\section*{Error of the simplified string method}

The simplified string method finds a reaction path by moving a chain of images with the full force and then redistributing them along an interpolating curve. The distance from the path that remains after many cycles, at a finite time step and a finite number of images, is the bias of the method.

\subsection*{Definitions}

Let $V(x)$ be a smooth energy on a Euclidean configuration space, $F=-\nabla V$ the force and $\nabla^2V$ the Hessian matrix. The steepest-descent flow
\begin{equation}
\dot x=F(x)
\label{eq:flow}
\end{equation}
runs in a fictitious time $t$ into which the mobility is absorbed, and $\Phi_t(x)$ is the point reached from $x$ after the time $t$. On a curve with unit tangent $\tau$ the normal force is
\begin{equation}
F^\perp=F-(F\cdot\tau)\,\tau .
\end{equation}
A minimum energy path (MEP) is taken to be a smooth curve that joins two minima of $V$ and has $F^\perp=0$ at every point. Its transverse stability is a separate premise below.

After $n$ cycles the string is a curve $\gamma_n$ that carries $N+1$ images $x_0,\dots,x_N$, with the two end images at the minima. A cycle has two parts.
\begin{enumerate}
\item \emph{Evolution.} Each image is advanced to $\tilde x_i=\Psi(x_i)$, where $\Psi$ is one step of length $\Delta t$ of a numerical integrator for Eq.~\eqref{eq:flow}. The force is not projected, and $\Psi$ leaves points with $F=0$ in place.
\item \emph{Redistribution.} The curve $\gamma_{n+1}$ is interpolated through the $\tilde x_i$, and new images are placed on it at equal spacing in a chosen parameter, such as the arc length.
\end{enumerate}

\subsection*{Premises}

\begin{description}
\item[P1, path.] $\Gamma$ is a compact MEP without self-intersection. Its length in the chosen parameter is $L$, and $h=L/N$. The distance of a point $x$ from $\Gamma$ is $d(x)$, and the error of the string is $E_n=\max_{x\in\gamma_n}d(x)$.

\item[P2, transverse stability.] In the tube $d(x)\le\rho$ every point $x$ has a unique nearest point $\bar x$ on $\Gamma$. With $w=x-\bar x$ there are constants $0<C_\perp\le\Lambda$ such that
\begin{equation}
C_\perp|w|^2\le w\cdot\nabla^2V(\bar x+uw)\,w\le\Lambda|w|^2,\qquad 0\le u\le1 .
\label{eq:stable}
\end{equation}

\item[P3, integrator of order $p$.] For $x$ in the tube and $\Delta t\le1/C_\perp$,
\begin{equation}
|\Psi(x)-\Phi_{\Delta t}(x)|\le a\,\Delta t^{p+1},
\label{eq:integrator}
\end{equation}
with a constant $a>0$. The Euler method has $p=1$ and the classical fourth-order Runge--Kutta method (RK4) has $p=4$.

\item[P4, interpolant of order $m$.] Every point of $\gamma_{n+1}$ lies within the distance $b\,h^m$ of the advanced curve $\Psi(\gamma_n)$, with $b>0$ independent of $n$, $h$ and $\Delta t$. This is a condition on the smoothness of the strings as well as on the interpolant. Piecewise linear interpolation has $m=2$ and cubic splines with the correct end slopes have $m=4$.

\item[P5, range.] The step obeys $C_\perp\Delta t\le1$. The initial error $E_0$ and the quantity $E_\infty$ of Eq.~\eqref{eq:decay} do not exceed $\rho$.
\end{description}

\subsection*{Statement}

\paragraph{1. Stationary curves.} A smooth string between two minima that is moved by the flow~\eqref{eq:flow} and continuously reparametrised is stationary if and only if it is an MEP. Under P1 and P2, $\Gamma$ is the only such curve in the tube that joins its two minima.

\paragraph{2. Bias.} Under P1 to P5, with $q=\exp(-C_\perp\Delta t)$,
\begin{equation}
E_n\le q^nE_0+(1-q^n)E_\infty,\qquad
E_\infty=\frac{a\,\Delta t^{p+1}+b\,h^m}{1-q}.
\label{eq:decay}
\end{equation}
The bias $\limsup_{n\to\infty}E_n$ is therefore at most $E_\infty$, and
\begin{equation}
E_\infty\le\bar E=A\,\Delta t^p+\frac{B\,h^m}{C_\perp\Delta t},\qquad
A=\frac{2a}{C_\perp},\quad B=2b .
\label{eq:bound}
\end{equation}

\paragraph{3. Balanced step.} At fixed $h$ the bound $\bar E$ is smallest for
\begin{equation}
\Delta t_*=\left(\frac{b\,h^m}{p\,a}\right)^{1/(p+1)},
\label{eq:step}
\end{equation}
where it has the value
\begin{equation}
\bar E_*=\frac{2(p+1)\,a}{C_\perp}\left(\frac{b\,h^m}{p\,a}\right)^{p/(p+1)}\propto N^{-mp/(p+1)} .
\label{eq:best}
\end{equation}
For RK4 with cubic splines, $\Delta t_*\propto N^{-4/5}$ and the bias is $O(N^{-16/5})$.

\paragraph{4. Barrier.} The highest energy on a string in the tube obeys
\begin{equation}
0\le\max_{\gamma_n}V-\max_{\Gamma}V\le\tfrac12\Lambda E_n^2 .
\label{eq:barrier}
\end{equation}

\subsection*{Proof}

\paragraph{Normal motion of a smooth string.} Write the string as $X(\alpha,t)$ with a parameter $0\le\alpha\le1$. Evolution gives each point the velocity $F$. Reparametrisation slides points along the curve, so it adds a velocity $\lambda\tau$, where the scalar $\lambda(\alpha,t)$ is fixed by the rule of equal spacing. Hence
\begin{equation}
\partial_tX=F+\lambda\tau=F^\perp+(F\cdot\tau+\lambda)\,\tau .
\end{equation}
The last term relabels the points and leaves the curve, as a set, unchanged. The shape therefore moves with the normal velocity $F^\perp$, although no projection has been applied to the force. It is at rest if and only if $F^\perp=0$ everywhere, which is the definition of an MEP. The labels are then at rest too when $\lambda=-F\cdot\tau$: redistribution undoes the sliding of the images towards the minima.

\paragraph{Contraction towards the path.} The function $d^2/2$ is the minimum of $|x-x'|^2/2$ over the points $x'$ of $\Gamma$. In the tube the minimiser $\bar x$ is unique, so the envelope theorem gives $\nabla(d^2/2)=w$. Along the flow,
\begin{equation}
\frac{\mathrm d}{\mathrm dt}\frac{d^2}{2}=w\cdot F(x).
\end{equation}
If $\bar x$ is an interior point of $\Gamma$, then $w$ is normal to the path while $F(\bar x)$ is tangent to it. If $\bar x$ is an end point, then $F(\bar x)=0$. In both cases
\begin{equation}
w\cdot F(\bar x)=0 .
\label{eq:orth}
\end{equation}
Subtract this zero, write the difference of the forces as an integral along the segment from $\bar x$ to $x$, and use Eq.~\eqref{eq:stable}:
\begin{equation}
w\cdot F(x)=w\cdot[F(x)-F(\bar x)]
=-\int_0^1w\cdot\nabla^2V(\bar x+uw)\,w\,\mathrm du\le-C_\perp d^2 .
\end{equation}
The distance thus decreases, and a trajectory that starts in the tube stays in it. Gr\"onwall's inequality gives
\begin{equation}
d\big(\Phi_t(x)\big)\le\exp(-C_\perp t)\,d(x).
\label{eq:contract}
\end{equation}

Now let a second MEP join the same minima inside the tube, and let $E$ be its largest distance from $\Gamma$. The force is tangent to this curve and vanishes at its ends, so $\Phi_t$ maps the curve onto itself. Equation~\eqref{eq:contract} then gives $E\le\exp(-C_\perp t)E$ for $t>0$, and so $E=0$. The curve is a connected subset of $\Gamma$ that contains both ends, and therefore coincides with $\Gamma$. This completes the proof of statement 1.

\paragraph{One cycle.} Suppose that $\gamma_n$ lies in the tube, and take any point $x'$ of $\gamma_{n+1}$. By P4 there is a point $x$ of $\gamma_n$ with $|x'-\Psi(x)|\le b\,h^m$. By the triangle inequality, displacing a point changes its distance from $\Gamma$ by no more than the length of the displacement. Going from $\Phi_{\Delta t}(x)$ to $\Psi(x)$ and then to $x'$ therefore gives
\begin{equation}
d(x')\le d\big(\Phi_{\Delta t}(x)\big)+|\Psi(x)-\Phi_{\Delta t}(x)|+|x'-\Psi(x)| .
\end{equation}
The three terms are bounded by Eq.~\eqref{eq:contract}, Eq.~\eqref{eq:integrator} and P4. Taking the maximum over $x'$ yields
\begin{equation}
E_{n+1}\le qE_n+\varepsilon,\qquad \varepsilon=a\,\Delta t^{p+1}+b\,h^m .
\label{eq:recursion}
\end{equation}

\paragraph{Many cycles.} The fixed point of the right-hand side is $E_\infty=\varepsilon/(1-q)$. Subtracting it gives
\begin{equation}
E_{n+1}-E_\infty\le q\,(E_n-E_\infty),
\end{equation}
and induction on $n$ gives Eq.~\eqref{eq:decay}. The right-hand side of that inequality is a weighted mean of $E_0$ and $E_\infty$, and by P5 neither exceeds $\rho$. Each new string therefore lies in the tube, as the induction requires. Since $q^n\to0$, the bias is at most $E_\infty$. In particular, a string in the tube that is reproduced by a cycle lies within $E_\infty$ of $\Gamma$.

To simplify the denominator, put $z=C_\perp\Delta t$. From $\exp z\ge1+z$ it follows that $q\le1/(1+z)$. For $z\le1$, then,
\begin{equation}
\frac1{1-q}\le\frac{1+z}{z}\le\frac{2}{C_\perp\Delta t}.
\end{equation}
Multiplication by $\varepsilon$ gives Eq.~\eqref{eq:bound} and proves statement 2. The factor $1/(1-q)=\sum_{n\ge0}q^n$ counts the cycles over which an error persists. It lowers the power of $\Delta t$ in the integration error from $p+1$ to $p$, and it divides the interpolation error by $C_\perp\Delta t$.

Equation~\eqref{eq:recursion} rests on three properties of $d$: the flow contracts it by the factor $q$, the integrator adds at most $a\,\Delta t^{p+1}$, and redistribution adds at most $b\,h^m$. Statement 2 therefore holds for any other measure of the deviation with these properties.

\paragraph{The balance.} Both terms of $\bar E$ are convex in $\Delta t>0$, and their sum grows without limit as $\Delta t\to0$ and as $\Delta t\to\infty$. The minimum is at the zero of the derivative,
\begin{equation}
pA\,\Delta t^{p-1}-\frac{B\,h^m}{C_\perp\Delta t^2}=0,
\qquad\text{that is,}\qquad
\Delta t^{p+1}=\frac{B\,h^m}{pA\,C_\perp}=\frac{b\,h^m}{p\,a}.
\end{equation}
This is Eq.~\eqref{eq:step}, from which $C_\perp$ has cancelled. At this step the interpolation term of $\bar E$ is $p$ times the integration term. Hence $\bar E_*=(p+1)A\,\Delta t_*^p$, which is Eq.~\eqref{eq:best}. Both $\Delta t_*$ and $\bar E_*$ tend to zero with $h$, so the conditions of P5 on the step and on $E_\infty$ are met for sufficiently large $N$. Substituting $h=L/N$ proves statement 3 and gives the following powers.

\begin{center}
\begin{tabular}{llcccc}
\hline
Integrator & Interpolant & $p$ & $m$ & $\Delta t_*$ & $\bar E_*$\\
\hline
Euler & linear & 1 & 2 & $N^{-1}$ & $N^{-1}$\\
Euler & cubic spline & 1 & 4 & $N^{-2}$ & $N^{-2}$\\
RK4 & linear & 4 & 2 & $N^{-2/5}$ & $N^{-8/5}$\\
RK4 & cubic spline & 4 & 4 & $N^{-4/5}$ & $N^{-16/5}$\\
\hline
\end{tabular}
\end{center}

With $\Delta t$ held fixed, adding images lowers the bound no further than $A\,\Delta t^p$. With $\Delta t\propto h$ and $p=m=4$, the interpolation term makes the bound fall as $N^{-3}$.

The cost follows from Eq.~\eqref{eq:decay}. If $E_0>\bar E$, the term $q^nE_0$ has dropped to $\bar E$, so that $E_n\le2\bar E$, once
\begin{equation}
n\ge\frac{\ln(E_0/\bar E)}{C_\perp\Delta t}.
\end{equation}
A cycle of RK4 takes four force evaluations per image. With cubic splines and the balanced step, $O(N^{9/5}\ln N)$ force evaluations therefore suffice.

\paragraph{The barrier.} Expand $V$ about $\bar x$ by Taylor's theorem with the integral remainder. The linear term vanishes by Eq.~\eqref{eq:orth}, which leaves
\begin{equation}
V(x)-V(\bar x)=\int_0^1(1-u)\,w\cdot\nabla^2V(\bar x+uw)\,w\,\mathrm du .
\end{equation}
By Eq.~\eqref{eq:stable} this lies between $C_\perp d^2/2$ and $\Lambda d^2/2$. The upper limit gives $V(x)\le\max_\Gamma V+\Lambda E_n^2/2$ at every point of the string.

For the lower limit, note that a unique nearest point on a compact set depends continuously on $x$. The nearest points of the string thus form a connected subset of $\Gamma$ that contains both ends, and so they cover $\Gamma$. Some point $x$ of the string has the highest point of $\Gamma$ as its $\bar x$, and there $V(x)\ge\max_\Gamma V$. This proves statement 4. For RK4 with cubic splines and the balanced step, the limiting error of the barrier is $O(N^{-32/5})$.

\subsection*{Order of the interpolation term}

A solvable test problem shows that, for suitable steps, the second term of Eq.~\eqref{eq:bound} is attained up to a constant factor. In a plane with coordinates $(\sigma,y)$, let the path be the graph of a quartic polynomial $y_*(\sigma)$ with fourth derivative $Q>0$, and let the flow be
\begin{equation}
\dot\sigma=v,\qquad \dot y=v\,y_*'(\sigma)-C_\perp\,[y-y_*(\sigma)],
\end{equation}
with a constant speed $v>0$. The deviation $y-y_*$ decays at the rate $C_\perp$, as in Eq.~\eqref{eq:contract}. Place images at $\sigma_j=jh$ for all integers $j$ and advance them with the flow itself, so that there is no integration error. Return them to the $\sigma_j$ along the cubic spline of polynomial growth through the advanced images.

Let $\xi$ be the fractional position within an interval between two knots, and define
\begin{equation}
R(\xi)=\frac{Q\,h^4}{24}\,\xi^2(1-\xi)^2 .
\end{equation}
The function $y_*-R$ is a cubic on each interval, because the quartic terms cancel. At both ends of an interval $R$ and $R'$ vanish, and $R''$ takes the same value. Thus $y_*-R$ has two continuous derivatives and agrees with $y_*$ at the knots: it is the spline through the points of the path. Adding a constant to the data adds that constant to the spline.

Suppose that all images have the same offset $\beta$ from the path. Evolution changes the offset to $q\beta$ and shifts the knots by $v\,\Delta t$. Since $R(1-\xi)=R(\xi)$, redistribution then gives the offset $q\beta-R(\xi)$, where $\xi$ is now the fractional part of $v\,\Delta t/h$. The stationary offset is
\begin{equation}
\beta=-\frac{Q\,h^4\,\xi^2(1-\xi)^2}{24\,(1-q)} .
\label{eq:offset}
\end{equation}
For $\xi=1/2$ the inequality $1-q\le C_\perp\Delta t$ gives
\begin{equation}
|\beta|\ge\frac{Q\,h^4}{384\,C_\perp\Delta t},
\end{equation}
which has the form of the second term of Eq.~\eqref{eq:bound}. A step proportional to $h^{4/5}$ can be brought to $\xi=1/2$ by a change of at most $h/(2v)$, a fraction of the step that vanishes as $h\to0$. Along such steps the interpolation alone leaves an offset of order $h^{16/5}$.

For $\Delta t\to0$ at fixed $h$, on the other hand, $\xi=v\,\Delta t/h$, and Eq.~\eqref{eq:offset} becomes
\begin{equation}
\beta=-\frac{Q\,h^2v^2}{24\,C_\perp}\,\Delta t+O(\Delta t^2).
\end{equation}
The new images then fall close to the knots, where the interpolation error vanishes. The divergence of $\bar E$ at short steps therefore does not imply a divergence of the bias, and the step that minimises the bound need not minimise the bias.

\subsection*{Illustration: magnetisation reversal in a thin-film element}

\paragraph{The model.} A storage element of the permalloy type is modelled as a uniformly magnetised ellipsoid without crystalline anisotropy. All its parameters are assumed, and the results are those of the model. The magnetisation is $M_s=8 \times 10^{5}\,\mathrm{A/m}$ and the volume is $\Omega=4000\,\mathrm{nm}^3$. The demagnetising factors obey $D_y-D_x=0.1$ and $D_z-D_x=0.5$. An assumed field $H_z=2 \times 10^{4}\,\mathrm{A/m}$ acts along the film normal. SI units are used.

Write the direction of the magnetisation as $(\cos\theta\cos\varphi,\cos\theta\sin\varphi,\sin\theta)$, so that $\theta$ is the elevation above the film plane. Up to a constant, the sum of the demagnetising and Zeeman energies is given by
\begin{equation}
\frac{V}{V_0}=\frac12\cos^2\theta\,\sin^2\varphi+\frac\kappa2\sin^2\theta-\eta\sin\theta ,
\end{equation}
where
\begin{equation}
V_0=\mu_0M_s^2\,(D_y-D_x)\,\Omega,\qquad
\kappa=\frac{D_z-D_x}{D_y-D_x},\qquad
\eta=\frac{H_z}{M_s(D_y-D_x)} .
\end{equation}
The parameters give $V_0=2.01\,\mathrm{eV}$, $\kappa=5$ and $\eta=0.25$. The two minima lie at $\varphi=0$ and $\varphi=\pi$, with $\sin\theta=\eta/\kappa$. A saddle between them lies at $\varphi=\pi/2$, with $\sin\theta=\eta/(\kappa-1)$. The barrier to reversal is the difference of the energies at these points,
\begin{equation}
\Delta V=\frac{V_0}{2}\left[1-\frac{\eta^2}{\kappa(\kappa-1)}\right]=1.00\,\mathrm{eV}.
\end{equation}

\paragraph{The path.} On the unit sphere, with line element $\mathrm d\theta^2+\cos^2\theta\,\mathrm d\varphi^2$, steepest descent of $V/V_0$ in a dimensionless time reads
\begin{equation}
\dot\varphi=-\sin\varphi\cos\varphi,\qquad
\dot\theta=\eta\cos\theta-(\kappa-\sin^2\varphi)\sin\theta\cos\theta .
\end{equation}
Put $\theta=\eta y$ and keep the first order in $\eta$, which is a premise of all that follows. With $\kappa=5$,
\begin{equation}
\dot\varphi=-\sin\varphi\cos\varphi,\qquad \dot y=1-(5-\sin^2\varphi)\,y .
\label{eq:model}
\end{equation}
The force is tangent to a graph $y_*(\varphi)$ when
\begin{equation}
-\sin\varphi\cos\varphi\;y_*'=1-(5-\sin^2\varphi)\,y_* .
\label{eq:mep}
\end{equation}
Substitution confirms the solution
\begin{equation}
y_*=\frac{3+6s+4s^2+2s^3}{15\,(1+s)^2},\qquad s=\sin\varphi .
\end{equation}
Any other solution differs from it by a multiple of $\sin^5\varphi/\cos^4\varphi$, which diverges at the saddle, so $y_*$ is the reversal path. By the symmetry $\varphi\to\pi-\varphi$ it suffices to treat $0\le\varphi\le L$ with $L=\pi/2$. The slope $y_*'$ vanishes at both ends of this interval.

Equations~\eqref{eq:model} and~\eqref{eq:mep} give
\begin{equation}
\frac{\mathrm d}{\mathrm dt}(y-y_*)=-(5-\sin^2\varphi)\,(y-y_*).
\end{equation}
The deviation $|y-y_*|$ therefore obeys Eq.~\eqref{eq:contract} with $C_\perp=4$. It is used as the measure of the error, and $\eta$ times it is the error of the elevation angle.

\paragraph{The constants.} The images are kept at $\varphi_j=jh$ with $h=L/N$. They are advanced by RK4 and redistributed along the cubic spline of $y$ against $\varphi$ with zero end slopes. In Eq.~\eqref{eq:model} the equation for $\varphi$ does not contain $y$, and the equation for $y$ is linear in $y$. One step therefore has the form
\begin{equation}
\tilde\varphi=P(\varphi),\qquad \tilde y=G(\varphi)\,y+r(\varphi),
\end{equation}
where $P$, $G$ and $r$ follow from the four Runge--Kutta stages.

The constants $a$ and $b$ are evaluated on the path itself. That these values also serve for the strings is a premise, whose outcome is compared below with a direct solution. A step that starts on the path ends with the deviation
\begin{equation}
\delta(\varphi)=G(\varphi)\,y_*(\varphi)+r(\varphi)-y_*\big(P(\varphi)\big).
\end{equation}
The largest value of $|\delta|/\Delta t^5$, taken at the reference step $\Delta t=0.02$, is $a=0.0105$.

By the Hall--Meyer theorem, a cubic spline with the correct end slopes and knot spacing $h$ reproduces a function $y_*$ with a continuous fourth derivative to within $(5/384)\,h^4\max|y_*^{(4)}|$. Here
\begin{equation}
y_*^{(4)}=\frac{-32+112s-56s^2+16s^3+8s^4+2s^5}{15\,(1+s)^4}.
\end{equation}
For $0\le s\le1$, a comparison term by term with $s^5\le s^4$ shows that the modulus of the numerator is at most $32(1+s)^4$, with equality at $s=0$. Hence $\max|y_*^{(4)}|=32/15$ and $b=1/36$. With $p=m=4$, Eqs.~\eqref{eq:step} and~\eqref{eq:best} become
\begin{equation}
\Delta t_*=0.920\,h^{4/5},\qquad \bar E_*=0.0189\,h^{16/5}.
\end{equation}

\paragraph{The stationary string.} The advanced images have the same azimuths $\tilde\varphi_k=P(\varphi_k)$ in every cycle. A spline with these knots and zero end slopes can be written as $S(\varphi)=\sum_{k=0}^Nc_k\,g(\varphi,\tilde\varphi_k)$, where
\begin{equation}
g(\varphi,\zeta)=|\varphi-\zeta|^3+3\zeta^2\varphi-\frac{3\,[(L-\zeta)^2+\zeta^2]}{2L}\,\varphi^2 .
\end{equation}
Each $g$ is a cubic spline with the knot $\zeta$ and with zero slope at $\varphi=0$ and $\varphi=L$. A cycle reproduces $S$ when the images taken from $S$ are advanced to points of $S$:
\begin{equation}
S(\tilde\varphi_j)=G(\varphi_j)\,S(\varphi_j)+r(\varphi_j),\qquad j=0,\dots,N .
\label{eq:fixed}
\end{equation}
These are $N+1$ linear equations for the coefficients $c_k$. Their solution gives the bias at the images, $E_{\rm im}=\max_j|S(\varphi_j)-y_*(\varphi_j)|$. The table lists it for the balanced step, together with the bound, both converted to angles.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $\Delta t_*$ & $\eta\bar E_*$ ($\mu$rad) & $\eta E_{\rm im}$ ($\mu$rad) & $E_{\rm im}/\bar E_*$\\
\hline
10 & $0.209$ & $12.6$ & $1.62$ & $0.13$\\
20 & $0.120$ & $1.37$ & $0.142$ & $0.10$\\
30 & $0.0869$ & $0.375$ & $0.0356$ & $0.095$\\
\hline
\end{tabular}
\end{center}

In every row $C_\perp\Delta t_*<1$, and the bias at the images lies below the bound. Between $N=10$ and $N=30$ it falls with the effective exponent $-\Delta\ln E_{\rm im}/\Delta\ln N=3.5$, while the exponent of the bound is $16/5$.

For the limit of short steps, insert $P=\varphi-\Delta t\sin\varphi\cos\varphi$, $G=1-\Delta t\,(5-\sin^2\varphi)$ and $r=\Delta t$, each correct to first order in $\Delta t$, into Eq.~\eqref{eq:fixed}. Dividing by $\Delta t$ and letting $\Delta t\to0$ gives
\begin{equation}
-\sin\varphi_j\cos\varphi_j\;S'(\varphi_j)=1-(5-\sin^2\varphi_j)\,S(\varphi_j),
\end{equation}
which is the path condition~\eqref{eq:mep} imposed at the images. For $N=20$ its solution has $\eta E_{\rm im}=0.012\,\mu\mathrm{rad}$, less than the $0.14\,\mu\mathrm{rad}$ found at the balanced step. In this model the balanced step thus minimises the bound, but not the bias at the images.

The balance of the two terms of Eq.~\eqref{eq:bound} is plotted against the step for $N=20$, with RK4 and cubic splines and with the errors converted to angles. The interpolation term falls as $1/\Delta t$ and the integration term rises as $\Delta t^4$, so that their sum has its minimum of $1.37\,\mu\mathrm{rad}$ at $\Delta t_*=0.120$, where the first is four times the second. The bias at the images, marked by a point for the balanced step and by a horizontal line for the limit of short steps, lies below this minimum in both cases.

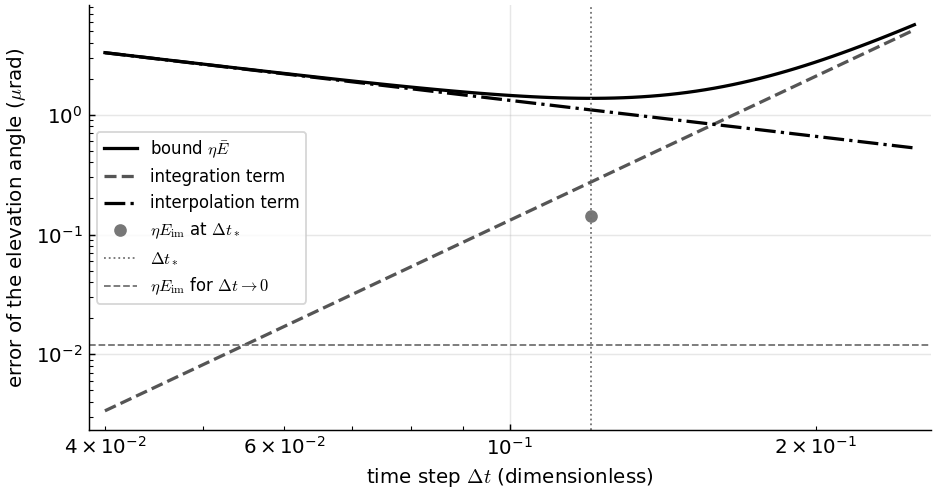

